Mismatch error of a charge-averaging XNOR column

Setting and conventions

I take a column of N = 2304 equal-by-design capacitors, one per cell. Cell i multiplies an input bit by a stored weight, both coded as −1 or +1. If the product is +1 (XNOR true), the cell charges its capacitor to VDD; if it is −1, the capacitor is left at 0 V. Then all N capacitors are shorted together, and the common voltage V is the output.

Let k be the number of charged capacitors and K the set of cells they belong to. The column's dot product is

P = k − (N − k) = 2k − N,

so P = 0 sits at k = N/2. That is what centred at half scale means here.

I write each capacitance as

C_i = C₀(1 + δ_i),

where C₀ is the nominal value and δ_i the relative mismatch, with mean zero and standard deviation s. Angle brackets ⟨ ⟩ are averages over many columns made to the same design, with the charged set K held fixed. The mismatch does not depend on the data, and every C_i is positive.

The capacitors are linear, their other plates are grounded, the switches add no charge, and the shared line has no capacitance of its own. Charge conservation then gives

VDD Σ_K C_i = V Σ C_i,

where Σ_K runs over the charged cells and Σ without a label over all N. I read the output in counts, N V/VDD, so that a column without mismatch returns k. The error in counts is

e = N (Σ_K C_i)/(Σ C_i) − k.     (1)

The claim to derive: for small independent mismatch, the standard deviation of e is

σ(k) = s √[k(1 − k/N)],     (2)

which vanishes at k = 0 and k = N and, for even N, peaks at k = N/2 with the value s√N/2.

The two ends can be settled at once. With k = 0 the first sum in (1) is empty and e = 0. With k = N the two sums are equal and e = N − N = 0. Both hold for any mismatch, small or not.

Route A: follow each capacitor's mismatch to the output

Step A1. I put C_i = C₀(1 + δ_i) into (1). The factor C₀ cancels. With the abbreviations

A = Σ_K δ_i,  T = Σ δ_i,

the error is

e = N(k + A)/(N + T) − k.

Over the common denominator the numerator is Nk + NA − kN − kT = NA − kT. Dividing top and bottom by N,

e = L/(1 + T/N),  L = A − (k/N)T.     (3)

Nothing has been approximated so far.

Step A2. L is linear in the mismatches. A charged cell appears in both A and T, and an uncharged cell in T alone. So

L = (1 − k/N) Σ_K δ_i − (k/N) Σ_rest δ_i,     (4)

where Σ_rest runs over the N − k uncharged cells. The signs have a direct meaning. A charged capacitor that is too large brings in extra charge and raises V. An uncharged one that is too large takes up charge and lowers V.

Step A3. The mismatches are independent with equal variance s², so the variance of L is s² times the sum of the squared weights in (4). There are k weights of size 1 − k/N and N − k weights of size k/N:

⟨L²⟩ = s² [k(1 − k/N)² + (N − k)(k/N)²].

In the second term I write N − k = N(1 − k/N), which turns it into k(1 − k/N)(k/N). Taking out the common factor,

⟨L²⟩ = s² k(1 − k/N) [(1 − k/N) + k/N] = s² k(1 − k/N).     (5)

Step A4. I still have to pass from L to e. Suppose every mismatch obeys |δ_i| ≤ d with d < 1. Then |T/N| ≤ d, and (3) gives

|e − L| = |L| |T/N|/(1 + T/N) ≤ |L| d/(1 − d).

The root-mean-square of e − L is therefore at most d/(1 − d) times that of L. The standard deviation of a difference cannot exceed its root-mean-square, and the standard deviations of e and L differ by no more than the standard deviation of e − L. Since ⟨L⟩ = 0, the standard deviation of L is √⟨L²⟩. So the ratio of the two standard deviations tends to 1 as d → 0, and (5) becomes (2).

Step A5. For the peak I complete the square:

k(1 − k/N) = N/4 − (k − N/2)²/N.     (6)

The square is zero at k = N/2, an integer for the even N used here, and positive elsewhere. Hence σ is greatest at half scale, where it equals s√(N/4) = s√N/2. This completes route A.

Route B: shares of a fixed total

Now I start again from (1) without expanding in the mismatch. The idea is that the output depends on how the total capacitance is divided among the cells, and the shares must add up to one. That constraint and the equivalence of the cells fix the dependence on k.

Step B1. Define the share of cell i,

w_i = C_i/Σ C_j,  so that Σ w_i = 1.

The error (1) is then e = N Σ_K w_i − k. Each share lies between 0 and 1, so its mean and variance exist.

Step B2. I take the mismatches to be independent and drawn from the same distribution. Relabelling the cells then leaves the joint distribution of the shares unchanged. All shares have the same mean, the same variance v, and every pair has the same covariance u. The means add up to one, so ⟨w_i⟩ = 1/N and ⟨e⟩ = N(k/N) − k = 0. This holds without any expansion.

Step B3. A sum that is fixed at one has no variance:

0 = Nv + N(N − 1)u,  hence u = −v/(N − 1).

If one cell holds a larger share, the others must together hold a smaller one.

Step B4. For the k charged cells there are k variances and k(k − 1) ordered covariances:

variance of Σ_K w_i = kv + k(k − 1)u
= kv [1 − (k − 1)/(N − 1)]
= kv (N − k)/(N − 1).     (7)

The factor k(N − k) is now established for mismatch of any size. What remains is a single number, v.

Step B5. To find v, let m = (1/N) Σ δ_i be the mean mismatch of a column. Its total capacitance is N C₀(1 + m), so

w_i − 1/N = (δ_i − m)/[N(1 + m)].

I introduce the sample variance of the mismatches within one column,

Q = Σ(δ_i − m)²/(N − 1).

Squaring the deviation of the share, summing over cells and averaging over columns gives

Nv = ⟨Σ(w_i − 1/N)²⟩ = [(N − 1)/N²] ⟨Q/(1 + m)²⟩.

I solve for v, insert it into (7) and multiply by N², because e contains N times the share sum:

⟨e²⟩ = k(1 − k/N) ⟨Q/(1 + m)²⟩.     (8)

This is an equality. All the dependence on k stands in front of an average that does not contain k.

Step B6. The last average follows from the statistics of one column. Expanding the square,

Σ(δ_i − m)² = Σ δ_i² − N m².

The first term averages to Ns². Independence gives ⟨m²⟩ = s²/N, so the second averages to s². The difference is (N − 1)s², and thus ⟨Q⟩ = s².

With |δ_i| ≤ d < 1, the factor 1/(1 + m)² lies between 1/(1 + d)² and 1/(1 − d)². Since Q is never negative, (8) gives

s√[k(1 − k/N)]/(1 + d) ≤ √⟨e²⟩ ≤ s√[k(1 − k/N)]/(1 − d).     (9)

As d → 0 both bounds, divided by s√[k(1 − k/N)], tend to 1. That is (2) again. For the peak, k(N − k) is a product of two numbers with the fixed sum N, and such a product is greatest when they are equal. So k = N/2, with σ = s√N/2. This completes route B.

A by-product for one given column. Suppose its capacitors are fixed and the k charged positions are drawn at random, all sets of k being equally likely. The shares met at the drawn positions are again equivalent and still add up to one, so steps B3 to B5 apply with the average taken over positions. The error has mean zero and variance k(1 − k/N) Q/(1 + m)², with the Q and m of that column. The same k-dependence therefore describes both the spread between columns for one pattern and the spread between patterns on one column.

A check with a solvable distribution

I want a case in which the average in (8) can be done in closed form. Let 1 + δ_i follow a gamma distribution with mean 1 and variance s², which has shape 1/s². For 0 < k < N the share of k such capacitors in the total of N follows a beta distribution with parameters k/s² and (N − k)/s². Its variance is

k(N − k)/[N²(N/s² + 1)].

Multiplying by N²,

⟨e²⟩ = s² k(1 − k/N)/(1 + s²/N).     (10)

The k-dependence is that of (8), and for s → 0 the result becomes the square of (2). The gamma distribution has no upper limit, so (9) does not cover it, but (8) does.

Numbers for the XNOR column

I assume a mismatch s = 0.01 and an assumed bound d = 0.05 on its size. These are parameters of a model column. The supply is set to VDD = 0.8 V.

One count is VDD/N = 0.347 mV. From (2):

k = 0: σ = 0
k = N/4: σ = 0.208 counts
k = N/2: σ = 0.240 counts
k = 3N/4: σ = 0.208 counts
k = N: σ = 0

At half scale the bounds (9) put the standard deviation between 0.229 and 0.253 counts. In volts the value from (2) is VDD σ/N = VDD s/(2√N) = 0.0833 mV. At fixed s and VDD this voltage falls as 1/√N when the column grows, while the voltage of one count falls as 1/N. That is why the error measured in counts rises as √N.

The error climbs steeply from zero at either end of the scale and flattens into a broad maximum at half scale, so that at k = N/4 and k = 3N/4 it still has 87 % of its peak value. The curves show σ(k) from (2) and the two bounds (9) against k, for N = 2304, s = 0.01 and d = 0.05.

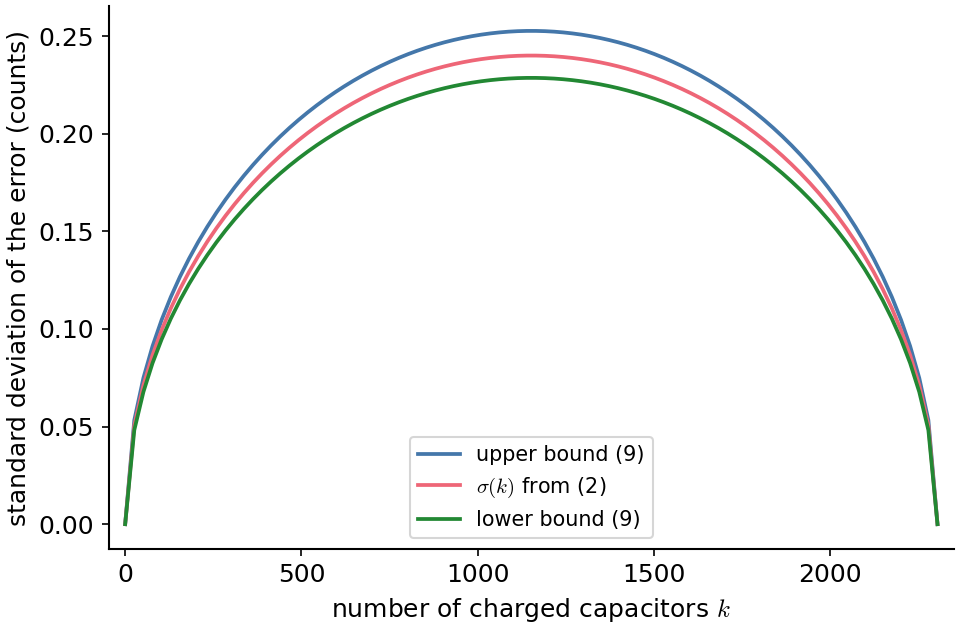

For the gamma distribution with the same s, (10) lowers the variance by the factor 1/(1 + s²/N), a relative change of 4.34 × 10⁻⁸.

The dot product is P = 2k − N, so its error is 2e. With k = (N + P)/2, equation (2) becomes

σ_P = 2σ = s √(N − P²/N).     (11)

At P = 0 this is s√N = 0.480, in units of the dot product. One count in k is a step of 2 in P, so the ratio of error to step is the same in both scales.

Centring puts the column at its noisiest point. Let the products be independent and equally likely to be +1 or −1. Then ⟨P²⟩ = N, and averaging the square of (11) over the data gives

average of σ_P² = s²(N − 1).

The peak value of σ_P² is s²N, so random centred data incur a fraction 1 − 1/N of the peak variance.

Finally, I let the readout round to the nearest count. A wrong count requires |e| ≥ 1/2. The mean error is zero by step B2, so Chebyshev's inequality bounds the probability of a wrong count by 4⟨e²⟩. At half scale, (9) turns this into

probability of a wrong count ≤ s²N/(1 − d)² = 0.255.

This uses no assumption on the shape of the distribution beyond the bound d. If instead I ask for half a count to equal three standard deviations at half scale, then (2) requires s = 1/(3√N) = 0.00694.

What each route assumes

Common to both. Charge is conserved during shorting, the capacitors are linear, the line adds no capacitance, and the charged set is chosen without regard to the mismatch. Both need small mismatch to arrive at the factor s in (2).

Route A needs mean zero, equal variances and no correlation between cells. The distributions may differ in shape from cell to cell. If the variances differ too, the weights in (4) still apply, and

⟨L²⟩ = (1 − k/N)² Σ_K s_i² + (k/N)² Σ_rest s_i²,

where s_i is the standard deviation for cell i. Exchanging a charged cell i for an uncharged cell j changes ⟨L²⟩ by (1 − 2k/N)(s_j² − s_i²). For 0 < k < N with k ≠ N/2, ⟨L²⟩ therefore depends on which cells are charged as well as on their number.

Route B needs the cells to be statistically equivalent, which is more than equal variances. In return it gives zero mean error and the factor k(1 − k/N) without an expansion. Independence enters in step B6, through ⟨m²⟩. If every pair of mismatches has the same correlation ρ and the cells remain equivalent, then ⟨m²⟩ = s²[1 + (N − 1)ρ]/N and ⟨Q⟩ = s²(1 − ρ). For small mismatch (2) then holds with s replaced by s√(1 − ρ): the part of the mismatch that all cells share cancels in the ratio.

The premise of a line without capacitance matters differently to the two routes. Let the line carry a fixed capacitance pC₀, initially at 0 V, and let the counts be rescaled to (N + p)V/VDD so that a column without mismatch still returns k. With all cells charged,

e = (N + p)(N + T)/(N + T + p) − N = pT/(N + p + T).

To first order its standard deviation is s√N p/(N + p), which is not zero for p > 0. The zero at full scale is lost. Route A can be repeated with the new denominator. Route B cannot be used as it stands, because the shares of the cells no longer add up to one.